# The transient estimate as a monotone upper bound

## Conventions

Atomic units are used: energies in hartree, lengths in bohr, and the imaginary time $\tau\ge 0$ in $\hbar$/hartree. The Hamiltonian $H$ is real, self-adjoint, independent of spin and unchanged by permutations of the electrons. Its spectrum is discrete and bounded below. The numbers of spin-up and spin-down electrons are fixed, and a *fermion state* is a function of the electron positions that is antisymmetric within each of the two groups. The lowest eigenvalue of $H$ among fermion states is $E_F$.

The trial function $\Psi_T$ is a real, normalized fermion state for which $H\Psi_T$ has a finite norm. Define

$$h(\tau)=\langle\Psi_T|e^{-\tau H}|\Psi_T\rangle,\qquad E(\tau)=-\frac{d\ln h}{d\tau}.$$

The function $E(\tau)$ is the *transient estimate*, and $E(\tau)-E_F$ is its *bias*. The sign $\simeq$ means that the ratio of the two sides tends to 1 in the stated limit.

## Problem 1. The levels that enter

Write $h(\tau)$ as a sum over eigenvalues of $H$, and find a lower limit for the eigenvalues that occur.

> **Predict.** On functions of unrestricted permutation symmetry, $H$ can have levels below $E_F$. Can they contribute to $h$?

**Solution.** Decompose $\Psi_T$ with the projectors $P_n$ onto the eigenspaces of $H$. Keep the levels for which $P_n\Psi_T\neq0$ and number them $E_0<E_1<\dots$, so that a degenerate level counts once. With $c_n=\lVert P_n\Psi_T\rVert>0$ and the orthonormal functions $\Phi_n=P_n\Psi_T/c_n$,

$$\Psi_T=\sum_n c_n\Phi_n,\qquad \sum_n c_n^2=1.$$

The operator $e^{-\tau H}$ multiplies $\Phi_n$ by $e^{-\tau E_n}$, so

$$h(\tau)=\sum_n c_n^2\,e^{-\tau E_n}.\tag{1}$$

Every term is positive, because the same function stands on both sides of the propagator. Hence $\ln h$ is defined.

A permutation commutes with $H$ and therefore with each $P_n$. Each $\Phi_n$ thus inherits the antisymmetry of $\Psi_T$, and $E_0\ge E_F$: the levels below $E_F$ are absent.

From here on, take as a premise that $\Psi_T$ overlaps the lowest fermion level, so that $E_0=E_F$. Problem 5 examines what changes without this premise.

## Problem 2. The upper bound

Show that $E(\tau)\ge E_F$, and find a state in which $E(\tau)$ is the expectation value of $H$.

> **Predict.** The state is $\Psi_T$ propagated in imaginary time. Is it propagated for the whole time $\tau$?

**Solution.** Differentiating (1) gives

$$E(\tau)=\frac{\langle\Psi_T|He^{-\tau H}|\Psi_T\rangle}{\langle\Psi_T|e^{-\tau H}|\Psi_T\rangle}=\sum_n w_nE_n,\qquad w_n(\tau)=\frac{c_n^2e^{-\tau E_n}}{h(\tau)}.\tag{2}$$

The weights $w_n$ are positive and sum to 1. Therefore

$$E(\tau)-E_F=\sum_n w_n\,(E_n-E_F)\ge0.\tag{3}$$

To find the state, split $e^{-\tau H}$ into two equal factors, each of which commutes with $H$. The fermion state

$$\Psi_\tau=\frac{e^{-\tau H/2}\,\Psi_T}{\sqrt{h(\tau)}}$$

is normalized, its squared components along the $\Phi_n$ are the $w_n$, and $E(\tau)=\langle\Psi_\tau|H|\Psi_\tau\rangle$. The transient estimate at time $\tau$ is the variational energy of the trial function propagated for $\tau/2$. In particular, $E(0)$ is the variational energy of $\Psi_T$ itself.

## Problem 3. The descent is monotone

Find $dE/d\tau$. Then decide whether the bound survives when the derivative of $\ln h$ is replaced by a difference over a step $\delta>0$.

> **Predict.** The weights sum to 1, so some grow while others shrink. Which energy separates the two groups?

**Solution.** From $\ln w_n=\ln c_n^2-\tau E_n-\ln h$ it follows that

$$\frac{dw_n}{d\tau}=-\bigl[E_n-E(\tau)\bigr]w_n.$$

Levels below the current estimate gain weight and levels above it lose weight. Inserting this in the derivative of (2) gives

$$\frac{dE}{d\tau}=-\sum_n w_nE_n^2+E(\tau)^2=-\sigma^2(\tau)\le0,\tag{4}$$

where

$$\sigma^2(\tau)=\sum_n w_n\bigl[E_n-E(\tau)\bigr]^2$$

is the variance of $H$ in the state $\Psi_\tau$. It is finite at $\tau=0$ because $H\Psi_T$ has a finite norm.

Since each $w_n$ is positive, the variance vanishes if and only if a single level occurs in (1). In that case $\Psi_T$ is an eigenfunction and $E(\tau)$ is constant. With two or more levels, $E(\tau)$ decreases strictly at every finite $\tau$.

For the finite step, integrate the definition of $E$:

$$E_\delta(\tau)\equiv\frac1\delta\ln\frac{h(\tau)}{h(\tau+\delta)}=\frac1\delta\int_\tau^{\tau+\delta}E(\tau')\,d\tau'.$$

The mean of a non-increasing function lies between its end values, so

$$E_F\le E(\tau+\delta)\le E_\delta(\tau)\le E(\tau).$$

The difference estimate is an upper bound for a step of any length.

## Problem 4. The approach to the limit

Let at least two levels occur. Write $\Delta_n=E_n-E_F$, $g=\Delta_1$ and $\rho_n=(c_n/c_0)^2$. Find the bias as $\tau\to\infty$, and bound it at finite $\tau$ in terms of $c_0$ and $g$.

> **Predict.** The excited component of $\Psi_\tau$ decays as $e^{-g\tau/2}$ relative to the ground component. Does the bias decay at the same rate?

**Solution.** Divide the numerator and the denominator of the weights in (3) by $c_0^2e^{-\tau E_F}$:

$$E(\tau)-E_F=\frac{\sum_{n\ge1}\rho_n\Delta_n e^{-\Delta_n\tau}}{1+\sum_{n\ge1}\rho_n e^{-\Delta_n\tau}}.\tag{5}$$

Two sums control the remainders:

$$\sum_{n\ge1}\rho_n=\frac{1-c_0^2}{c_0^2},\qquad \sum_{n\ge1}\rho_n\Delta_n=\frac{E(0)-E_F}{c_0^2}.$$

The denominator of (5) exceeds 1 by at most the first sum times $e^{-g\tau}$, so it tends to 1. In the numerator, the terms with $n\ge2$, if there are any, add up to at most the second sum times $e^{-\Delta_2\tau}$. Since $\Delta_2>g$, their ratio to the term $n=1$ tends to zero. Hence

$$E(\tau)-E_F\simeq\left(\frac{c_1}{c_0}\right)^2 g\,e^{-g\tau}\qquad(\tau\to\infty).\tag{6}$$

The bias is quadratic in the excited amplitude and decays at twice its rate. It falls to a small tolerance $\varepsilon$ at the time

$$\tau_\varepsilon=\frac1g\ln\frac{\rho_1g}{\varepsilon},\tag{7}$$

up to a correction that vanishes as $\varepsilon\to0$.

The same argument applied to $\sigma^2=\sum_n w_n\Delta_n^2-(E-E_F)^2$ gives $\sigma^2\simeq\rho_1g^2e^{-g\tau}$. By (4), the instantaneous decay rate of the bias is

$$\kappa(\tau)\equiv-\frac{d}{d\tau}\ln\bigl[E(\tau)-E_F\bigr]=\frac{\sigma^2(\tau)}{E(\tau)-E_F},$$

and it tends to $g$.

For the bound at finite time, note that $\Delta\,e^{-\Delta\tau}$ decreases with $\Delta$ when $\Delta\ge1/\tau$. If $\tau\ge1/g$, each $\Delta_ne^{-\Delta_n\tau}$ in (5) is therefore at most $ge^{-g\tau}$. The denominator is at least 1, so

$$0\le E(\tau)-E_F\le\frac{1-c_0^2}{c_0^2}\,g\,e^{-g\tau}\qquad(\tau\ge1/g).\tag{8}$$

## Problem 5. Which gap is $g$?

Let $Q$ be a symmetry operator on the fermion states that commutes with $H$, such as the squared total spin, and let $Q\Psi_T=q\Psi_T$. Identify $g$.

> **Predict.** A level of another symmetry lies just above $E_F$. Does it slow the convergence?

**Solution.** The operator $Q$ commutes with each $P_n$, so

$$Q\,P_n\Psi_T=P_n\,Q\Psi_T=q\,P_n\Psi_T.$$

Every $\Phi_n$ has the eigenvalue $q$. A level that contains no state of this symmetry is absent from (1), however close it lies to $E_F$, and has no effect on $E(\tau)$.

Thus $g$ is the gap within the symmetry of $\Psi_T$, provided that $\Psi_T$ overlaps the first excited level of that symmetry. If this overlap vanishes, $g$ is the larger distance to the next level that is present. If $\Psi_T$ mixes several symmetries, the levels of all of them compete for the place of $E_1$.

Now drop the premise of overlap with the lowest fermion level, as happens when no state of that level has the eigenvalue $q$. Equations (1) to (4) still hold. Problem 4 applies with $E_0$ in place of $E_F$, so the estimate remains a monotone upper bound but converges to $E_0>E_F$.

## Problem 6. The price of a long projection

For this problem take $H=-\tfrac12\nabla^2+V(X)$ on a connected space of electron configurations $X$, with a positive kernel $G(X',X;\tau)=\langle X'|e^{-\tau H}|X\rangle$. Let one spin group contain at least two electrons, and let the zeros of $\Psi_T$ have zero measure. Draw $M$ independent pairs of path end points from the density

$$\frac{|\Psi_T(X')|\,G(X',X;\tau)\,|\Psi_T(X)|}{h_B(\tau)},$$

where $h_B$ is the normalizing integral. Express $E(\tau)$ through averages over this density. Find the $M$ that determines the denominator of that expression to a relative standard error $\eta$ at the time $\tau_\varepsilon$.

> **Predict.** The required time grows as $\ln(1/\varepsilon)$. Does $M$ also grow logarithmically?

**Solution.** Give each pair the sign $s=\operatorname{sgn}[\Psi_T(X')\Psi_T(X)]$, and define the local energy $E_L=H\Psi_T/\Psi_T$. Multiplying the density by $s$ restores the signs of the two trial functions. With a bar for the expectation value over the density, (2) becomes

$$\bar s=\frac{h(\tau)}{h_B(\tau)},\qquad E(\tau)=\frac{\overline{s\,E_L(X')}}{\bar s}.$$

By the Perron–Frobenius theorem for positive kernels, the lowest eigenfunction $\Phi_B$ of $H$ without any symmetry restriction is nondegenerate and positive. It is therefore symmetric under permutations, a boson state, and its energy satisfies $E_B<E_F$. Its overlap $b=\int\Phi_B\,|\Psi_T|\,dX$ is positive. Expanding $|\Psi_T|$ as in Problem 1 gives $h_B\simeq b^2e^{-\tau E_B}$, so for $\tau\to\infty$

$$\bar s\simeq\frac{c_0^2}{b^2}\,e^{-(E_F-E_B)\tau}.$$

Since $s^2=1$, the sample mean of the sign has the variance $(1-\bar s^2)/M$. Setting this equal to $\eta^2\bar s^2$ gives $M=(\bar s^{-2}-1)/\eta^2$. At the time (7), as $\varepsilon\to0$,

$$M\simeq\frac1{\eta^2}\left(\frac{b}{c_0}\right)^4\left(\frac{\rho_1g}{\varepsilon}\right)^{2(E_F-E_B)/g}.$$

The sample size grows as a power of $1/\varepsilon$. At fixed $M$ the bias falls with $\tau$ while the relative error of the denominator grows without limit. The estimate is transient in this sense: a given sample resolves it over a finite span of imaginary time.

## Problem 7. A model of the LiH molecule

Fix a lithium nucleus of charge 3 at $z=0$ and a proton at $z=R$, with $R$ = 3.015 bohr. Restrict the four electrons to the span of three normalized Gaussians,

$$\chi_i(\mathbf r)=(2\alpha_i/\pi)^{3/4}\exp\bigl(-\alpha_i|\mathbf r-z_i\hat{\mathbf z}|^2\bigr).$$

The exponents are assumed parameters, in bohr$^{-2}$: $\alpha_1$ = 2.0 for a core function on Li, $\alpha_2$ = 0.2 for a function on H, and $\alpha_3$ = 0.05 for a diffuse function on Li. From here on $H$ is the nonrelativistic Coulomb Hamiltonian projected onto this space, and every energy and time below belongs to this model. Construct its matrix for two electrons of each spin.

> **Predict.** How many determinants are there, and how many singlets can be formed from them?

**Solution.** The product $\chi_i\chi_j$ is the overlap $S_{ij}$ times a Gaussian of unit charge, with exponent $\gamma_{ij}=\alpha_i+\alpha_j$ and centre $z_{ij}=(\alpha_iz_i+\alpha_jz_j)/\gamma_{ij}$. With $\mu_{ij}=\alpha_i\alpha_j/\gamma_{ij}$ and $d_{ij}=|z_i-z_j|$,

$$S_{ij}=(4\mu_{ij}/\gamma_{ij})^{3/4}\,e^{-\mu_{ij}d_{ij}^2}.$$

A unit Gaussian charge of exponent $\gamma$ has, at distance $d$, the potential $B(\gamma,d)=\operatorname{erf}(\sqrt\gamma\,d)/d$, with $B(\gamma,0)=2\sqrt{\gamma/\pi}$. The one-electron integrals, kinetic energy plus attraction to both nuclei, are

$$t_{ij}=S_{ij}\Bigl[\mu_{ij}(3-2\mu_{ij}d_{ij}^2)-3B(\gamma_{ij},z_{ij})-B(\gamma_{ij},R-z_{ij})\Bigr].$$

The repulsion between the charges $\chi_i\chi_j$ and $\chi_k\chi_l$ is

$$(ij|kl)=S_{ij}S_{kl}\,B\!\left(\frac{\gamma_{ij}\gamma_{kl}}{\gamma_{ij}+\gamma_{kl}},\,|z_{ij}-z_{kl}|\right).$$

Orthonormalize $\chi_1,\chi_2,\chi_3$ in that order by the Gram–Schmidt method to get orbitals $\phi_1,\phi_2,\phi_3$. Let $t_{ij}$ and $(ij|kl)$ now denote the integrals transformed to these orbitals.

Two electrons of one spin in three orbitals leave one hole, so there are $3\times3=9$ determinants. Write them as $|ij\rangle=a_{i\uparrow}a_{j\downarrow}|\text{full}\rangle$, where $a$ removes an electron from the determinant with all six spin orbitals filled. That determinant has the Fock matrix and energy

$$f_{ik}=t_{ik}+\sum_m\bigl[2(ik|mm)-(im|mk)\bigr],\qquad E_{\rm full}=\frac3R+\sum_i(t_{ii}+f_{ii}).$$

Normal ordering of $H$ with respect to it leaves the constant $E_{\rm full}$, a term $-f$ for each hole, and the repulsion between the holes. The holes have opposite spins, so no exchange term arises between them:

$$\langle ij|H|kl\rangle=E_{\rm full}\,\delta_{ik}\delta_{jl}-f_{ik}\delta_{jl}-\delta_{ik}f_{jl}+(ik|jl).\tag{9}$$

This matrix commutes with the interchange $|ij\rangle\to|ji\rangle$. The six symmetric combinations are singlets, and the three antisymmetric ones are the zero-projection members of triplets. Two holes admit no higher spin, so the nine states contain every fermion level of the model.

## Problem 8. The transient estimate for LiH

Take $\Psi_T=|33\rangle$. It has two electrons in each of $\phi_1$ and $\phi_2$, which span the same space as $\chi_1$ and $\chi_2$, so it is the ionic determinant Li$^+$H$^-$. Find $E(\tau)$, the gap that governs its tail, and the time at which the bias reaches $\varepsilon$ = 0.001 hartree.

> **Predict.** Will the decay rate tend to the lowest excitation energy of the model?

**Solution.** Diagonalizing (9) gives a singlet ground state with $E_F$ = -6.62071 hartree. The trial function is a singlet, and it overlaps all six singlet levels:

| $n$ | $\Delta_n$ (hartree) | $c_n^2$ |
|---|---|---|
| 0 | 0 | 0.784 |
| 1 | 0.151 | 0.191 |
| 2 | 0.498 | 5.37 × 10⁻⁴ |
| 3 | 1.68 | 0.0192 |
| 4 | 1.85 | 0.00497 |
| 5 | 4.51 | 2.20 × 10⁻⁵ |

The lowest triplet lies 0.0988 hartree above $E_F$, below the first excited singlet. By Problem 5 it does not enter. The governing gap is the singlet gap, $g$ = 0.151 hartree, or 4.10 eV. The amplitude of the tail (6) is $\rho_1g$ = 0.0366 hartree.

The estimate starts at $E(0)=E_{\rm full}-2f_{33}+(33|33)$, which is -6.55021 hartree. Equations (4) to (6) give its course, with $\tau$ in $\hbar$/hartree and the other columns in hartree:

| $\tau$ | $E(\tau)$ | bias (5) | tail (6) | rate $\kappa$ |
|---|---|---|---|---|
| 0 | -6.55021 | 0.0705 | 0.0366 | 1.01 |
| 1 | -6.58679 | 0.0339 | 0.0315 | 0.479 |
| 2 | -6.59620 | 0.0245 | 0.0271 | 0.220 |
| 5 | -6.60520 | 0.0155 | 0.0173 | 0.136 |
| 10 | -6.61300 | 0.00772 | 0.00813 | 0.143 |
| 20 | -6.61893 | 0.00178 | 0.00181 | 0.149 |
| 40 | -6.62062 | 8.89 × 10⁻⁵ | 8.90 × 10⁻⁵ | 0.150 |

The bias is positive and falls from row to row. The initial rate exceeds $g$, because the higher singlets contribute to the variance. In the last row the bias agrees with the tail, and the rate with $g$, to within 1 percent.

Solving (5) for a bias of $\varepsilon$ gives $\tau$ = 23.9, and the asymptotic formula (7) gives 23.9. The bound (8), which needs no more than $c_0$ and $g$, guarantees the tolerance from $\tau$ = 24.7 onward. This time exceeds $1/g$ = 6.64, as (8) requires.

## Problem 9. A LiH trial function of mixed spin

In the same model, start instead from $|23\rangle$. This determinant has the core filled, a spin-up electron in $\phi_3$ and a spin-down electron in $\phi_2$. Compare its convergence with that of the singlet $(|23\rangle+|32\rangle)/\sqrt2$ and of the ionic determinant.

> **Predict.** Which of the three estimates share a limit, and which share a final decay rate?

**Solution.** Split the determinant into its spin components:

$$|23\rangle=\frac1{\sqrt2}\left[\frac{|23\rangle+|32\rangle}{\sqrt2}+\frac{|23\rangle-|32\rangle}{\sqrt2}\right].$$

Half of its weight is singlet and half is triplet. It overlaps both the ground state and the lowest triplet, so that triplet now takes the place of $E_1$. Removing the triplet part and renormalizing doubles $c_0^2$ and restores the singlet gap. Projecting each trial function on the eigenvectors of (9), and solving (5) for the same tolerance $\varepsilon$, gives:

| $\Psi_T$ | $c_0^2$ | $g$ (hartree) | $\rho_1g$ (hartree) | time to reach $\varepsilon$ ($\hbar$/hartree) |
|---|---|---|---|---|
| ionic determinant | 0.784 | 0.151 | 0.0366 | 23.9 |
| open-shell singlet | 0.201 | 0.151 | 0.585 | 42.3 |
| open-shell determinant | 0.101 | 0.0988 | 0.482 | 62.9 |

All three functions overlap the ground state, so all three estimates descend monotonically to the model's $E_F$ = -6.62071 hartree. The two singlets share the final rate, and the open-shell singlet needs more time because its amplitude $\rho_1g$ is larger. The determinant of mixed spin converges with the smaller triplet gap and needs 1.49 times as long as its own singlet component to reach the tolerance.

The imaginary time $\tau$ runs along the horizontal axis of the figure, which shows the bias (5) of the three trial functions on a logarithmic scale, at $R$ = 3.015 bohr and with the same Gaussian exponents. The two singlet curves become parallel straight lines with the decay rate $g$ = 0.151 hartree, separated by the ratio of their amplitudes $\rho_1g$. The open-shell determinant approaches a shallower line, set by the triplet gap of 0.0988 hartree, and is the last to cross the tolerance $\varepsilon$ = 0.001 hartree.

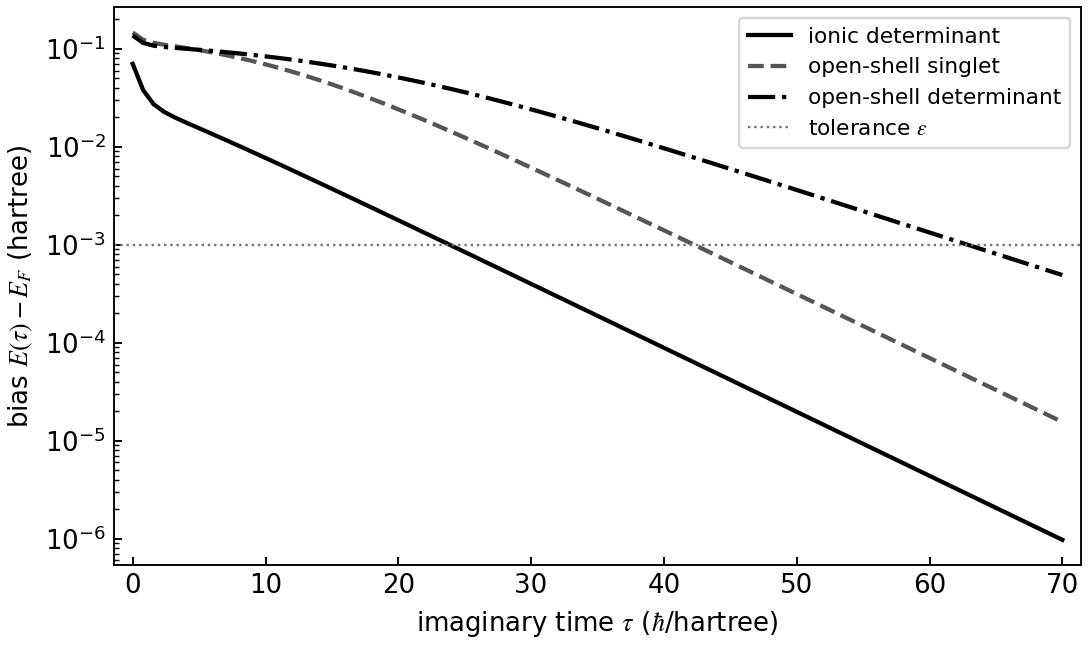

